Wafers needed to relearn a thickness offset after a tube exchange: limits and scaling

1. Model and result

A virtual metrology model predicts the nitride thickness of each wafer from an LPCVD furnace. The quartz tube is exchanged, and the model's offset is no longer known. Qualification wafers are then measured to relearn it. The question is how many are needed, and which parameter controls the number.

Let yᵢ be the measured thickness of qualification wafer i minus the model's prediction. The premises are:

• yᵢ = b + eᵢ, where the offset b stays constant during the qualification.
• b is normal with variance T². Its mean is known and has been subtracted, so it is zero here.
• The wafer errors eᵢ are normal with mean zero and variance s², independent of each other and of b.
• T and s are known and positive.

T and s are standard deviations in nm. "Offset variance" means the variance of b given the readings. The target for it is v > 0.

By Bayes' theorem the density of b after n readings is proportional to

exp[ −b²/(2T²) − Σ(yᵢ − b)²/(2s²) ].

The terms in b² have the coefficient −½(1/T² + n/s²). A normal density of variance V has the coefficient −1/(2V), so

1/Vₙ = 1/T² + n/s², or Vₙ = T²s²/(s² + nT²).

The terms linear in b give the estimate, with ȳ the average reading:

b̂ = nT²ȳ/(s² + nT²).

The readings do not enter Vₙ, so the number of wafers can be fixed before the first one is measured. The condition Vₙ ≤ v reads 1/T² + n/s² ≥ 1/v. For v < T² this gives

n ≥ n* = s²(1/v − 1/T²).

The wafer count N is the smallest integer that is not below n*. For v ≥ T² the target is met with no wafer at all.

2. Dimensional analysis

The number n* depends on s, T and v. All three are built from one unit, the nanometre, so two dimensionless groups remain, for example s²/v and T²/v. Dimensional analysis alone allows any function of these two.

The structure of the data removes one more freedom. The readings enter the estimate through ȳ, whose error variance is s²/n. Hence s and n act together as the single quantity q = s²/n, and

V = T²q/(T² + q).

The target V ≤ v is met when q ≤ g, with

g = vT²/(T² − v).

This g is the error variance that the average may have. The requirement becomes n* = s²/g.

A second useful quantity is

κ = s²/T².

With it the two results take the forms

Vₙ = s²/(n + κ) and n* = s²/v − κ.

The knowledge held before the first measurement therefore counts as κ wafers. The total stock n + κ has to reach s²/v. In scaled form, with x = n/κ,

Vₙ/T² = 1/(1 + x) and n*/κ = T²/v − 1.

All combinations of T, s and n fall on the first curve. All combinations of T, s and v with v < T² fall on the second.

3. Few wafers and many wafers

Few wafers, x ≪ 1. Expansion in x gives

Vₙ = T²(1 − x + …) = T² − nT⁴/s² + …

The leading term is the variance before any measurement. The correction is linear in n.

Many wafers, x ≫ 1. Expansion in 1/x gives

Vₙ = (s²/n)(1 − 1/x + …) = s²/n − s⁴/(n²T²) + …

The leading term is the error variance of a plain average. The correction is negative, because the prior knowledge still helps a little.

The two leading terms, T² and s²/n, are equal at n = κ. There the true variance is T²/2, half of either. This is the crossover.

The full variance Vₙ is compared with its two leading terms, T² and s²/n, as a function of x = n/κ on logarithmic axes. All three are divided by T², so the curves hold for any values of T and s. The full result lies below both leading terms throughout, and it approaches T² for few wafers and s²/n for many.

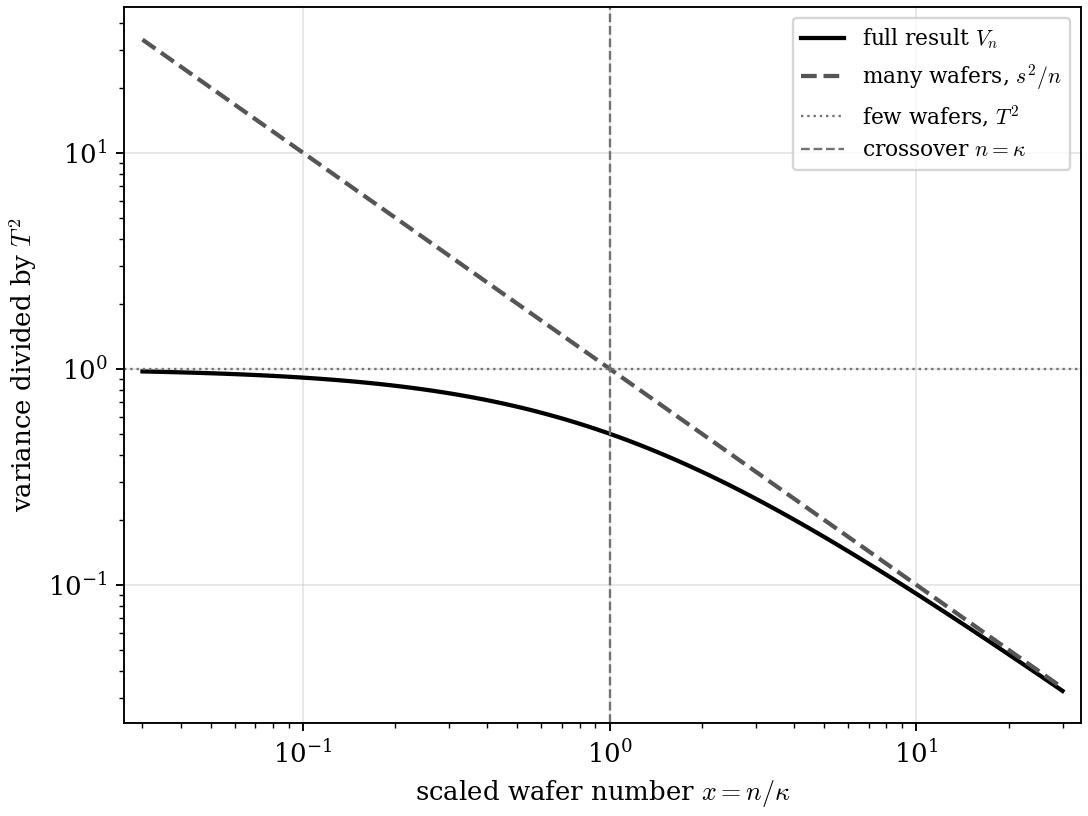

The width of the crossover follows from the error of the two-term forms. For small x,

1 − (1 − x)(1 + x) = x²,

so the two-term form is too small by the relative amount x². For large x the same algebra with 1/x in place of x gives 1/x². If a relative error p is allowed, the few-wafer form holds for n ≤ κ√p and the many-wafer form for n ≥ κ/√p. Between these limits the full formula is needed.

The crossover also has a direct meaning for the control engineer. Suppose the offset is corrected by the plain average ȳ instead of b̂. The mean square error is then s²/n. With no correction it is T². For n < κ the plain average therefore makes the model worse than leaving it alone. The estimate b̂ avoids this, because it multiplies ȳ by the weight n/(n + κ). That weight minimises the mean square error

(1 − w)²T² + w²s²/n

over all weights w, and the minimum equals Vₙ.

The value of one more wafer is

Vₙ − Vₙ₊₁ = s²/[(n + κ)(n + κ + 1)].

For κ ≫ 1 and n ≪ κ this is close to the constant T⁴/s². For n much larger than both κ and 1 it falls as s²/n².

4. Regimes of each parameter in the wafer number

Target v

For a tight target, v ≪ T², the leading term is s²/v and the correction is the constant −κ. No further terms follow. If the target standard deviation √v is halved, s²/v grows fourfold, and the requirement changes from n* to

4n* + 3κ.

It thus grows by more than a factor of four.

For a loose target write v = T²(1 − δ) with small δ. Then

n* = κδ/(1 − δ) = κ(δ + δ² + …).

The requirement vanishes linearly as v approaches T². The crossover lies at v = T²/2, where n* = κ.

Offset spread T

For large T the requirement tends to the finite limit s²/v. An offset about which nothing is known in advance thus costs a finite number of wafers. The correction is −s²/T².

For T² slightly above v write T² = v + ε. Then

n* = (s²ε/v²)(1 − ε/v + …).

The crossover lies at ε = v, that is at T = √(2v). There n* is half of its large-T limit.

Wafer error s

The requirement is proportional to s² at fixed T and v, so there is no crossover in the continuous formula. The integer count supplies steps instead: N wafers suffice as long as s ≤ √(Ng). One wafer suffices for s ≤ √g.

Sensitivities

The relative change of n* per relative change of each parameter is

for s: 2
for T: 2v/(T² − v)
for v: −T²/(T² − v)

Dimensional analysis provides a check. If all lengths are multiplied by one factor, v changes by the square of that factor and n* must not change. Indeed 2 + 2v/(T² − v) − 2T²/(T² − v) = 0.

The sensitivities to s and T are equal at T² = 2v, the crossover found above. For larger T, a relative error in s matters more than the same relative error in T. For smaller T the order is reversed, and the sensitivity to T grows without bound as T² approaches v.

5. Numbers for a model furnace

The following values describe a model nitride furnace after a tube exchange. The offset spread is assumed to be T = 1.0 nm and the wafer error is assumed to be s = 1.7 nm. The target standard deviation of the offset is √v = 0.5 nm. All results in this and the next section belong to this model.

The derived scales are:

κ = 2.89
s²/v = 11.6
g = 0.333 nm², so √g = 0.577 nm
n* = 8.67, so N = 9 wafers

The next lines compare the standard deviation √Vₙ of the offset with the root mean square error s/√n of the plain average.

n = 1: √Vₙ = 0.862 nm, s/√n = 1.7 nm
n = 2: √Vₙ = 0.769 nm, s/√n = 1.20 nm
n = 3: √Vₙ = 0.700 nm, s/√n = 0.981 nm
n = 8: √Vₙ = 0.515 nm, s/√n = 0.601 nm
n = 9: √Vₙ = 0.493 nm, s/√n = 0.567 nm
n = 40: √Vₙ = 0.260 nm, s/√n = 0.269 nm

After one or two wafers the plain average has a larger error than the uncorrected model, whose error is T. From the third wafer on it is better.

The plain average reaches the target with 12 wafers. The weighted estimate thus saves 3 wafers. For v < T² the saving is κ rounded down or up to an integer, since the two continuous requirements differ by κ.

For an allowed relative error of 1 percent in the variance, the few-wafer form holds up to n = 0.289 and the many-wafer form from n = 28.9. The planned count lies between these limits, so the full formula is the right tool here. At n = 40 the many-wafer form with its correction gives a variance of 0.06703 nm², and the full formula gives 0.06738 nm².

Now one parameter is changed at a time, with the others kept.

• Target standard deviation halved: n* = 43.4, so 44 wafers.
• Target standard deviation relaxed to 0.95 nm: n* = 0.312, so 1 wafer. The expansion κ(δ + δ²) gives 0.309.
• Offset spread T doubled: n* = 10.8, so 11 wafers.
• Offset spread lowered to the crossover √(2v) = 0.707 nm: n* = 5.78, so 6 wafers.
• Wafer error s halved: n* = 2.17, so 3 wafers.

Doubling T adds 2 wafers to the plan, while halving s removes 6. This follows from the regime: T² exceeds 2v, so the requirement is more sensitive to s than to T.

A good offset does not make a single reading quiet. The next reading minus the estimate b̂ has the variance

s² + Vₙ = s²[1 + 1/(n + κ)].

With the planned count its standard deviation is 1.77 nm. Further qualification wafers can lower it no further than s = 1.7 nm.

6. Wafers that share a furnace run

A batch furnace processes many wafers in one run. If a run has an error of its own, the wafers in it are not independent, and the count of section 1 does not apply. Add to each reading a run error that is normal with mean zero and variance r², common to all wafers of a run and independent from run to run. Let m runs carry k qualification wafers each.

Within a run the errors have the covariance matrix C = s²I + r²J, where I is the unit matrix and J is filled with ones. The vector u of k ones satisfies Cu = (s² + kr²)u. The information on b from one run is therefore

uᵀC⁻¹u = k/(s² + kr²) = 1/(r² + s²/k).

Information from independent runs adds, so the error variance of the overall average is

q = (r² + s²/k)/m.

The condition q ≤ g from section 2 still applies. It gives the number of runs:

m ≥ (r² + s²/k)/g.

Few wafers per run, k ≪ s²/r². The leading term is m = n*/k. The total mk is then the independent-wafer result n*, and r²/g is the correction to the number of runs.

Many wafers per run, k ≫ s²/r². The number of runs tends to r²/g, with the correction s²/(kg).

The crossover lies at k = s²/r². The continuous requirement for the total number of wafers is

mk ≥ n* + kr²/g.

Each further wafer per run thus adds r²/g to the total, in exchange for fewer runs.

One run. For m = 1 the number of wafers is

k ≥ s²/(g − r²), provided r² < g.

For small r this is n*(1 + r²/g + …). It has doubled at r² = g/2 and grows without bound as r² approaches g. With unlimited wafers in one run, the offset variance tends to T²r²/(T² + r²), and for large k it exceeds this floor by

s²T⁴/[k(T² + r²)²].

For the model furnace the doubling occurs at r = 0.408 nm. Two assumed values of r lie on either side.

With an assumed r = 0.3 nm, one run suffices if it carries 12 qualification wafers. The independent count was 9.

With an assumed r = 0.6 nm, r² exceeds g. The floor for one run is a standard deviation of 0.514 nm, above the target of 0.5 nm. No number of wafers in a single run reaches the target. The crossover lies at k = 8.03, and the plans are:

k = 1: 10 runs, 10 wafers in total
k = 2: 6 runs, 12 wafers in total
k = 5: 3 runs, 15 wafers in total
k = 10: 2 runs, 20 wafers in total

The choice among these plans depends on the cost of a run relative to the cost of a measured wafer.

7. Procedure

1. Compute κ = s²/T². For n < κ, do not correct the model by the plain average.
2. Compute g = vT²/(T² − v). If v ≥ T², no qualification wafer is needed for this target.
3. If r = 0, measure the smallest integer number of wafers not below s²/g.
4. If r > 0, choose k and take the smallest integer number of runs not below (r² + s²/k)/g.
5. Correct the model by b̂ = T²ȳ/(T² + q), where q is the error variance of the average: s²/n for independent wafers and (r² + s²/k)/m for shared runs.